Rejection of boric acid by a reverse-osmosis membrane: the Spiegler-Kedem law

The result

Water with dissolved boric acid is pressed through a membrane. Let σ be the reflection coefficient, P the solute permeability of the whole membrane and J the volume flux through it. In steady operation the membrane rejects the fraction

R = σ(1 − F)/(1 − σF), F = exp[−(1 − σ)J/P] (1)

of the boric acid. As J grows at fixed σ and P, R tends to σ. Below, (1) is derived twice: first from a differential equation for the concentration in the membrane, then from the fate of single molecules that hop through it.

Conventions

• J is volume per area and time, in m/s, and is positive from feed to permeate. P has the same unit.
• cₘ is the concentration of boric acid in the solution at the feed face of the membrane. It is not the concentration in the bulk of the feed.
• cₚ is the concentration in the permeate. The solution at the permeate face is taken to have this same concentration.
• R = 1 − cₚ/cₘ.
• j is the amount of boric acid that crosses the membrane per area and time, positive from feed to permeate.
• The reflection coefficient obeys 0 < σ < 1, and J > 0. The value σ = 1 is reached as a limit.
• Two abbreviations are used: w = (1 − σ)J is the velocity with which the flow carries the solute, and β = w/P is a pure number. Thus F = exp(−β), and F lies between 0 and 1.

All boron is taken to be present as uncharged boric acid. Its conversion to borate is excluded, so one concentration describes the solute and no electric force acts on it.

The permeate consists of what has crossed the membrane. In a given time, each unit area delivers the volume J and the amount j per unit time, hence

j = J cₚ. (2)

This balance closes both derivations. The permeate concentration is therefore an unknown of the problem: it influences the flux j and is itself set by j.

FIRST ROUTE: INTEGRATING THE LOCAL FLUX

Step 1. The local law

Let x run from 0 at the feed face to L at the permeate face. At each depth, c(x) denotes the concentration of a solution that would be in equilibrium with the membrane material there. With equilibrium at both faces, c(0) = cₘ and c(L) = cₚ. Partitioning of boric acid between water and membrane is thereby contained in the transport coefficient and produces no jump in c.

The local flux is the sum of a diffusive and a convective part:

j = −p(x) dc/dx + (1 − σ)J c. (3)

Here p(x) > 0 is the local permeability, in m²/s. It may vary with depth, while σ is the same at all depths. The minus sign makes diffusion run from high to low c. The factor 1 − σ states which part of the solute concentration is carried along by the volume flux.

In the steady state, without sources or sinks of boric acid in the membrane, j is the same at all depths. The volume flux J is also taken as the same at all depths.

Step 2. A depth scale that absorbs p(x)

With J = 0, equation (3) gives dc/dx = −j/p(x). Integration across the membrane yields cₘ − cₚ = j ∫₀ᴸ dx/p(x). The permeability of the whole membrane is defined by j = P(cₘ − cₚ) at J = 0, so

1/P = ∫₀ᴸ dx/p(x).

For constant p this reduces to P = p/L. Now define the scaled depth

z(x) = P ∫₀ˣ dx′/p(x′).

It rises from 0 at the feed face to 1 at the permeate face. Since dz/dx = P/p(x), the product p(x) dc/dx equals P dc/dz, and (3) becomes

j = −P dc/dz + w c. (4)

The function p(x) has dropped out. Its effect on the rejection is contained in the one number P.

Step 3. Integration

Insert the balance (2) into (4) and divide by P. With J = w/(1 − σ) this gives

dc/dz = β[c − cₚ/(1 − σ)].

The quantity y = c − cₚ/(1 − σ) differs from c by a constant, so dy/dz = βy. Its solution, written from the permeate face backwards, is

y(z) = y(1) exp[−β(1 − z)].

At the permeate face c = cₚ, and therefore

y(1) = cₚ − cₚ/(1 − σ) = −σcₚ/(1 − σ).

The concentration profile is thus

c(z) = cₚ {1 − σ exp[−β(1 − z)]}/(1 − σ). (5)

Step 4. The feed face

At z = 0 the exponential equals F and c equals cₘ:

cₘ = cₚ(1 − σF)/(1 − σ).

Hence

cₚ/cₘ = (1 − σ)/(1 − σF). (6)

Subtracting this ratio from 1 gives

R = [(1 − σF) − (1 − σ)]/(1 − σF) = σ(1 − F)/(1 − σF),

which is (1).

What the profile says about high flux

Divide (5) by cₘ, using (6):

c(z)/cₘ = {1 − σ exp[−β(1 − z)]}/(1 − σF).

As J → ∞, β → ∞. At any fixed z < 1 the exponential and F then tend to 0, so c(z) tends to cₘ. The concentration gradient withdraws to the permeate face. In the flat part the flux is convective, j = (1 − σ)J cₘ, and the balance (2) turns this into cₚ = (1 − σ)cₘ. That is R = σ.

SECOND ROUTE: COUNTING MOLECULES THAT GET THROUGH

This route uses neither a concentration profile nor a differential equation. It asks with what probability a molecule that enters the membrane at one face leaves it at the other.

Step 1. The chain

Divide the membrane into N equal steps, with N ≥ 2. The planes between the steps are numbered k = 0, 1, …, N. Plane 0 is the feed face and plane N the permeate face. Boric acid molecules move independently of each other and hop between neighbouring planes without memory of earlier hops.

Two velocities a and b describe the hops. A plane in equilibrium with a solution of concentration c sends out ac molecules per area and time towards the permeate and bc towards the feed, with amounts counted in the unit used for c. From an interior plane the next hop therefore goes forward with probability a/(a + b) and backward with probability b/(a + b).

The faces are in equilibrium with their solutions. The feed face sends acₘ into the chain and the permeate face sends bcₚ into it. A molecule that arrives at a face joins the solution there, and its walk has ended.

Step 2. The probability of passage

Let u(k) be the probability that a molecule on plane k reaches plane N before plane 0. Then u(0) = 0 and u(N) = 1. For an interior plane, the first hop decides where the walk continues:

u(k) = [a u(k+1) + b u(k−1)]/(a + b).

Multiply by a + b and collect terms:

a[u(k+1) − u(k)] = b[u(k) − u(k−1)].

Successive differences thus have the constant ratio r = b/a. The first difference is u(1), the second r u(1), and the last rᴺ⁻¹ u(1). Their sum is u(N) − u(0) = 1. For r ≠ 1 the geometric sum gives

u(1) = (1 − r)/(1 − rᴺ), (7)

and for r = 1 it gives u(1) = 1/N.

A molecule that the permeate face sends into the chain starts on plane N − 1. The chain is finite, so its walk ends at one of the faces with probability 1. It reaches the feed with probability

1 − u(N−1) = u(N) − u(N−1) = rᴺ⁻¹ u(1). (8)

Step 3. The hop velocities in terms of σ and P

Two conditions link a and b to the membrane coefficients.

First, let two neighbouring planes be in equilibrium with the same concentration c. The net flux between them is (a − b)c. The reflection coefficient is defined by setting this flux equal to (1 − σ)J c, so a − b = w.

Second, let J = 0. Then a = b, and u(1) = 1/N by Step 2. The net flux through the chain is a(cₘ − cₚ)/N. This must equal P(cₘ − cₚ), so a = b = NP.

The flow is assumed to leave the sum a + b unchanged. Both conditions are then met by

a = NP + w/2, b = NP − w/2. (9)

N is chosen larger than β/2, which makes b positive.

Step 4. The net flux

Per area and time, acₘ molecules enter from the feed, and the fraction u(1) of them reaches the permeate. In the other direction, bcₚ enter from the permeate, and the fraction (8) reaches the feed. Molecules that return to the face from which they came contribute nothing to the net transfer. In the steady state, therefore,

j = acₘ u(1) − bcₚ rᴺ⁻¹ u(1).

Because b = ar, the second term equals a rᴺ cₚ u(1). Inserting (7) and a(1 − r) = a − b = w leads to

j = w(cₘ − Φcₚ)/(1 − Φ), Φ = rᴺ. (10)

The number Φ is the weight of the permeate concentration relative to the feed concentration. It measures how far the flow suppresses passage against its own direction.

Step 5. The permeate balance

Set (10) equal to J cₚ and divide by J:

cₚ(1 − Φ) = (1 − σ)(cₘ − Φcₚ).

Collect the terms in cₚ. Their factor is 1 − Φ + (1 − σ)Φ = 1 − σΦ, so

cₚ/cₘ = (1 − σ)/(1 − σΦ)

and

R = σ(1 − Φ)/(1 − σΦ). (11)

The rejection has the form of (1) for any permitted number of steps. What remains is the value of Φ for fine steps.

Step 6. Fine steps

Put ε = w/(2NP) = β/(2N). From (9), r = (1 − ε)/(1 + ε), and

ln Φ = N[ln(1 − ε) − ln(1 + ε)] = −2N(ε + ε³/3 + …) = −β(1 + ε²/3 + …).

As N → ∞ at fixed β, ε → 0 and ln Φ → −β. Hence Φ → exp(−β) = F. The denominator 1 − σΦ stays positive, so (11) passes continuously into (1).

CONSEQUENCES AND A NUMERICAL CASE

Limits

From (6), 1 − R = (1 − σ)/(1 − σF). Dividing (1) by this gives the compact form

R/(1 − R) = σ(1 − F)/(1 − σ). (12)

• Low flux. For J → 0, 1 − F approaches (1 − σ)J/P. The right side of (12) approaches σJ/P, and so does R. The rejection starts from zero with the slope σ/P.
• High flux. For J → ∞, F → 0 and R → σ.
• Full reflection. For σ → 1 at fixed J and P, (1 − F)/(1 − σ) → J/P. Equation (12) then gives R/(1 − R) = J/P, or R = J/(J + P). The same follows from pure diffusion, J cₚ = P(cₘ − cₚ).

Between the flux limits R rises steadily. Differentiation of (1) gives dR/dF = −σ(1 − σ)/(1 − σF)², which is negative, and F falls as J rises.

A model membrane

Take a model brackish-water membrane with the assumed coefficients σ = 0.9 and P = 2 × 10⁻⁶ m/s for boric acid. The given volume flux is J = 10⁻⁵ m/s, and the given concentration at the feed face is cₘ = 0.01 mol/m³. Then β = 0.500 and F = 0.607. The rejection is R = 0.780, and the permeate contains cₚ = 0.00220 mol/m³.

The same membrane at other fluxes:

J = 5.00 × 10⁻⁶ m/s: F = 0.779, R = 0.666
J = 10⁻⁵ m/s: F = 0.607, R = 0.780
J = 2.00 × 10⁻⁵ m/s: F = 0.368, R = 0.851
J = 8.00 × 10⁻⁵ m/s: F = 0.0183, R = 0.898

The values rise towards σ and stay below it.

The smaller the reflection coefficient, the sooner the rejection levels off as the flux grows. The curves show R from (1) against J for several values of σ, together with the limit J/(J + P) for σ → 1, all at fixed P = 2 × 10⁻⁶ m/s. The horizontal line marks σ = 0.9, the value that the model membrane approaches from below.

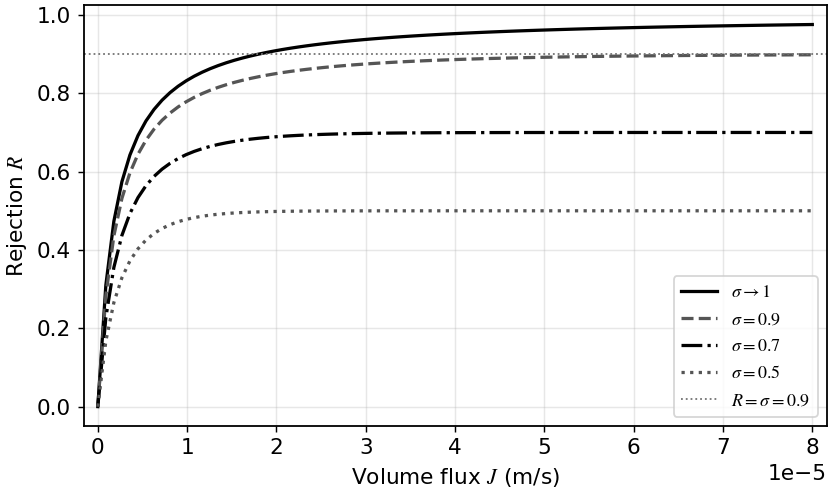

The chain of the second route can be evaluated at finite N. With an assumed N = 20 steps and the given flux, (11) yields R = 0.779802, while (1) yields R = 0.779795.

The flux needed for a wanted rejection

Solve (1) for F: R − σRF = σ − σF, so F = (σ − R)/[σ(1 − R)]. Taking the logarithm gives

J = [P/(1 − σ)] ln{σ(1 − R)/(σ − R)}, 0 < R < σ. (13)

For a wanted rejection of 0.85, the model membrane needs J = 1.99 × 10⁻⁵ m/s. A wanted rejection equal to σ or above it has no solution at finite flux, because the denominator σ − R must be positive.

WHAT EACH ROUTE ASSUMES

Shared premises

• The operation is steady, and boric acid is neither produced nor consumed in the membrane.
• J, cₘ and cₚ are uniform over the membrane area considered.
• The solution at each face is in equilibrium with the membrane material there.
• The permeate is formed by the fluxes j and J alone, which gives (2).
• σ and P do not depend on concentration. For the flux limits, the table and (13), they also do not depend on J.
• Boric acid is a single uncharged solute.

The first route

It assumes the local law (3): diffusion proportional to the gradient of c, and convection proportional to J and c. The coefficient σ must be the same at all depths. The local permeability p(x) may vary, since the scaled depth removes it from the equation. No picture of molecular motion is needed.

The second route

It assumes independent molecules that hop without memory. The steps are equal, so a and b are the same along the whole chain; this is narrower than the first route, which admits a varying p(x). The flow changes the difference a − b and leaves the sum a + b unchanged. The exponential form of F requires the limit N → ∞, whereas the form (11) does not.

Where the routes meet

Let c(k) be the concentration in equilibrium with plane k. The net flux from plane k to plane k + 1 follows from (9):

a c(k) − b c(k+1) = w[c(k) + c(k+1)]/2 − NP[c(k+1) − c(k)].

One step has the scaled width 1/N. For a smooth profile and N → ∞, the right side becomes wc − P dc/dz, which is (4). The two routes thus describe the same transport in the limit of fine steps. The first obtains the rejection from the profile of c, the second from the probabilities of passage.